Sputtered atoms caught by the walls of a long trench

When ions mill the floor of a trench, some of the sputtered atoms leave through the opening and the rest land on the side walls. For a long rectangular trench of width w and depth h, the wall-captured fraction C depends on the aspect ratio A = h/w:

C = 1 + A − √(1 + A²).

The derivation follows atoms from the floor to the opening. A second calculation counts the atoms that arrive at the walls, confirms the result and gives the thickness profile of the deposit.

1. Premises and conventions

The trench has a flat floor and two vertical, parallel walls. It extends without limit along its length, and its cross-section is the same everywhere. The depth h is measured from the floor to the plane of the opening. If a mask with flush vertical edges lies on the metal, h includes the mask thickness.

The other premises are these:

(a) Every part of the floor emits the same number of atoms per unit area and time, Φ.
(b) The emission follows the cosine law. Per unit solid angle, the emitted flux is (Φ/π) cos θ, where θ is the angle from the upward floor normal.
(c) Atoms fly in straight lines, without gas collisions or deflecting forces.
(d) An atom that reaches a wall stays there. The walls emit nothing.
(e) An atom that passes the opening does not return.

The factor 1/π in (b) normalises the emission. Integrating cos θ over the upper hemisphere gives

∫ cos θ dΩ = 2π ∫ cos θ sin θ dθ = π, with θ from 0 to π/2,

so the total emitted flux is Φ.

A flat floor cannot intercept atoms that leave it upwards. Each atom therefore has two possible fates: it reaches a wall or it passes the opening. If E is the escaping fraction, then C = 1 − E.

2. From three dimensions to the cross-section

Let x run across the trench from the left wall at x = 0 to the right wall at x = w. Let y run along the trench and z upwards from the floor. Describe a direction of flight by two angles:

φ is the angle from the vertical after projection onto the cross-section, positive towards the right wall;
ψ is the angle by which the direction tilts out of the cross-section, towards positive y.

Both angles run from −π/2 to π/2. The unit vector of flight has the components

n_x = cos ψ sin φ, n_y = sin ψ, n_z = cos ψ cos φ.

After a path length r, the atom has moved sideways by r cos ψ sin φ and upwards by r cos ψ cos φ. The ratio of these displacements is tan φ, which does not contain ψ. In a trench of unlimited length, φ and the starting position x therefore decide whether the atom escapes. The tilt ψ changes the place along the trench where it lands or leaves, but not its fate.

The distribution of φ follows by integrating over ψ. Two ingredients are needed. The solid-angle element in these coordinates is dΩ = cos ψ dψ dφ, because ψ acts as a latitude measured from the cross-section. The cosine of the emission angle is the vertical component of the unit vector, cos θ = cos ψ cos φ. The probability density for φ is then

p(φ) = (1/π) cos φ ∫ cos²ψ dψ, with ψ from −π/2 to π/2.

The integral equals π/2, so

p(φ) = (1/2) cos φ.

This density integrates to 1 between −π/2 and π/2. It also gives a convenient rule: since p(φ) dφ = (1/2) d(sin φ), the probability of emission between two projected angles is half the difference of their sines.

3. Escape from one point of the floor

Consider an atom that starts at x. To pass the right-hand edge of the opening, it may move sideways by at most w − x while it rises by h. To pass the left-hand edge, it may move sideways by at most x. The limiting angles φR and φL, both taken as positive magnitudes, satisfy

tan φR = (w − x)/h, tan φL = x/h.

The atom escapes if −φL < φ < φR. A right triangle with vertical side h and horizontal side u has the hypotenuse √(u² + h²), so the sine of its angle from the vertical is u/√(u² + h²). The rule from section 2 gives the local escape probability

E(x) = (1/2) [ (w − x)/√((w − x)² + h²) + x/√(x² + h²) ].

The first term belongs to atoms that leave towards the right and the second to atoms that leave towards the left.

The position of the starting point matters. Define g(u) = u/√(u² + h²). Its second derivative is

g″(u) = −3(h²u)/(u² + h²)^(5/2),

which is negative for u > 0. Thus E(x) = (1/2)[g(w − x) + g(x)] is concave between the walls and symmetric about the centre. Escape is most probable from the centre line and least probable from the two corners. At these places

E(w/2) = (1/2)/√(1/4 + A²), E(0) = E(w) = 1/(2√(1 + A²)).

4. Average over the floor

Emission is uniform, so every interval dx of the floor has the same weight dx/w. The escaping fraction is

E = (1/w) ∫ E(x) dx, with x from 0 to w.

Replacing x by w − x turns the first term of E(x) into the second, so both terms contribute equally. The two halves add up to one integral:

E = (1/w) ∫ x/√(x² + h²) dx, with x from 0 to w.

The derivative of √(x² + h²) with respect to x is x/√(x² + h²). The integral is therefore the difference of the square root at its two limits:

E = [√(w² + h²) − h]/w = √(1 + A²) − A.

Atoms that do not escape are on the walls, which gives

C = 1 − E = 1 + A − √(1 + A²).

This is the fraction for both walls together. By symmetry, each wall receives C/2.

5. The same result from the wall side

Counting arrivals at the left wall provides a check and shows where the atoms land. An atom from x that travels leftwards at the projected angle α from the vertical reaches the wall at the height z = x/tan α. Hence

sin α = x/√(x² + z²).

The probability that it lands between z and z + dz is half the magnitude of the corresponding change in sin α:

(1/2) |d(sin α)/dz| dz = (1/2) x z/(x² + z²)^(3/2) dz.

Per unit length of trench, the strip dx emits Φ dx atoms per unit time. Adding the contributions of all strips gives the arriving flux per unit wall area,

J(z) = (Φ/2) ∫ x z/(x² + z²)^(3/2) dx, with x from 0 to w.

An antiderivative of the integrand is −z/√(x² + z²). Inserting the limits gives

J(z) = (Φ/2) [1 − z/√(z² + w²)].

The flux approaches Φ/2 at the foot of the wall. It falls with height, because its derivative is −(Φ/2) w²/(z² + w²)^(3/2).

The two walls together collect 2∫J(z) dz per unit length of trench, while the floor emits Φw. Their ratio is

C = (1/w) ∫ [1 − z/√(z² + w²)] dz, with z from 0 to h,
C = [h − √(h² + w²) + w]/w = 1 + A − √(1 + A²).

Both counts agree.

The flux J(z) does not contain h. Raising the walls adds a collecting area at the top but leaves the arrivals below unchanged. The fraction of emitted atoms that lands below a height z is therefore the same function with z in place of h:

C(z/w) = 1 + z/w − √(1 + (z/w)²).

For a mask of thickness m, the walls below the mask collect C((h − m)/w), and the mask edges collect C(h/w) − C((h − m)/w).

6. Reading the formula

The derivative with respect to aspect ratio is

dC/dA = 1 − A/√(1 + A²).

It is positive because √(1 + A²) > A. A deeper trench of the same width captures a larger fraction.

For small A, the expansion √(1 + A²) = 1 + A²/2 + … gives

C = A − A²/2 + ….

The leading term is the aspect ratio itself. For large A, multiply and divide E by √(1 + A²) + A:

E = 1/[√(1 + A²) + A].

The product A·E tends to 1/2, so the escaping fraction approaches half of 1/A and C approaches 1.

The formula can also be solved for the aspect ratio that produces a chosen capture fraction. From the last expression, √(1 + A²) + A = 1/E. The definition of E also gives √(1 + A²) − A = E. Subtracting the two equations and halving yields A = (1/E − E)/2. With E = 1 − C,

A = C(2 − C)/[2(1 − C)].

Setting C = 1/2 gives A = 3/4. Below this aspect ratio, more atoms escape than are captured; above it, the walls capture the larger share.

The plot below shows the captured fraction C and the escaping fraction E against the aspect ratio, which is the only parameter of both. The curves cross at A = 3/4. Capture rises steeply in shallow trenches and then ever more slowly, so that some atoms still escape from a deep trench.

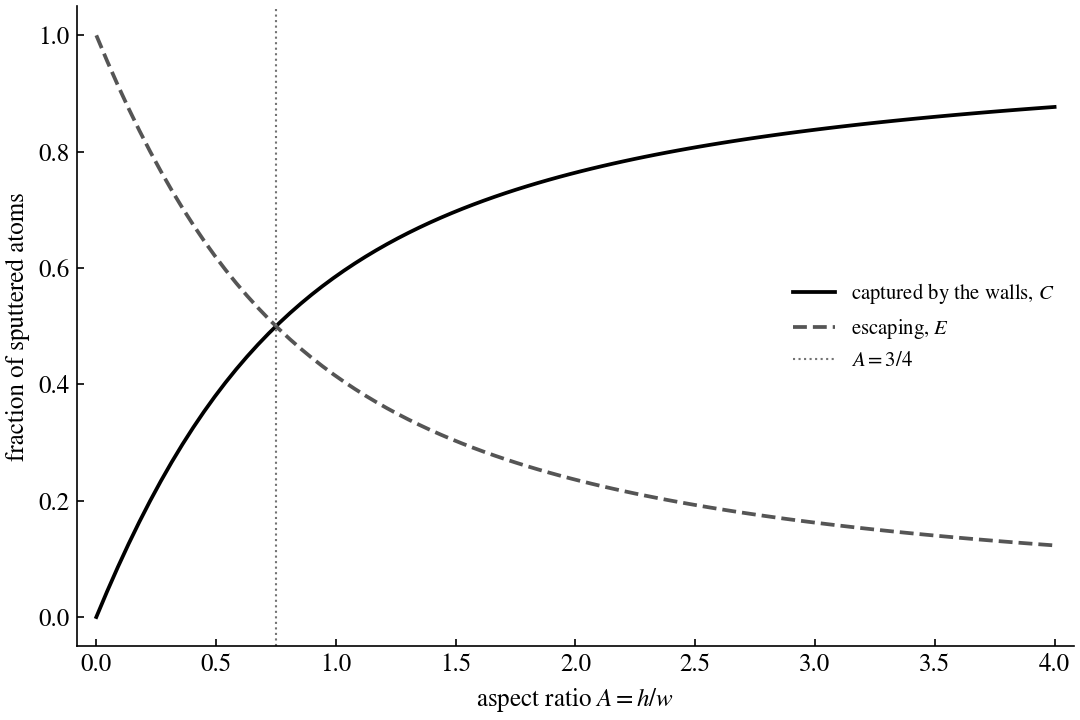

7. From captured atoms to film thickness

Suppose that sputtering removes a layer of thickness δ from the floor. Two further premises convert atom counts into thickness: the deposited film has the same number of atoms per unit volume as the floor material, and the trench dimensions are held at their initial values while δ is removed. The local film thickness is then

t(z) = δ J(z)/Φ = (δ/2) [1 − z/√(z² + w²)].

The captured material has the cross-sectional area C w δ and is spread over two walls of height h. The mean thickness on each wall is

t_mean = (δ/2) C w/h = (δ/2) C/A.

8. Numerical illustration: milling a platinum trench

A long platinum trench has a width of 200 nm and a depth of 100 nm, with no mask above the metal. Argon ions remove a further 1 nm from its floor. The premises of sections 1 and 7 define the model. The capture fraction needs no property of platinum beyond these premises.

The aspect ratio is

A = h/w = 0.5.

The escaping and captured fractions are

E = √(1 + A²) − A = 0.618,
C = 1 + A − √(1 + A²) = 0.382.

Thus 38.2 % of the sputtered platinum lands on the walls, or 19.1 % on each wall. The remaining 61.8 % leaves through the opening.

The local capture probability, 1 − E(x), is 0.293 on the centre line of the floor and 0.553 at its corners. The average C lies between these values.

The lower half of the walls, up to z = h/2, receives the fraction C(A/2) = 0.219 of all emitted atoms. This is 57.4 % of the captured material.

The film thickness on each wall follows from section 7:

at the foot: δ/2 = 0.500 nm;
at the top edge: (δ/2)[1 − h/√(h² + w²)] = 0.276 nm;
mean over the wall: (δ/2) C/A = 0.382 nm.

The material balance closes in the cross-section. The floor loses wδ = 200 nm². The two wall films, each with the cross-sectional area h t_mean, together contain 76.4 nm², and the escaping atoms account for E w δ = 124 nm².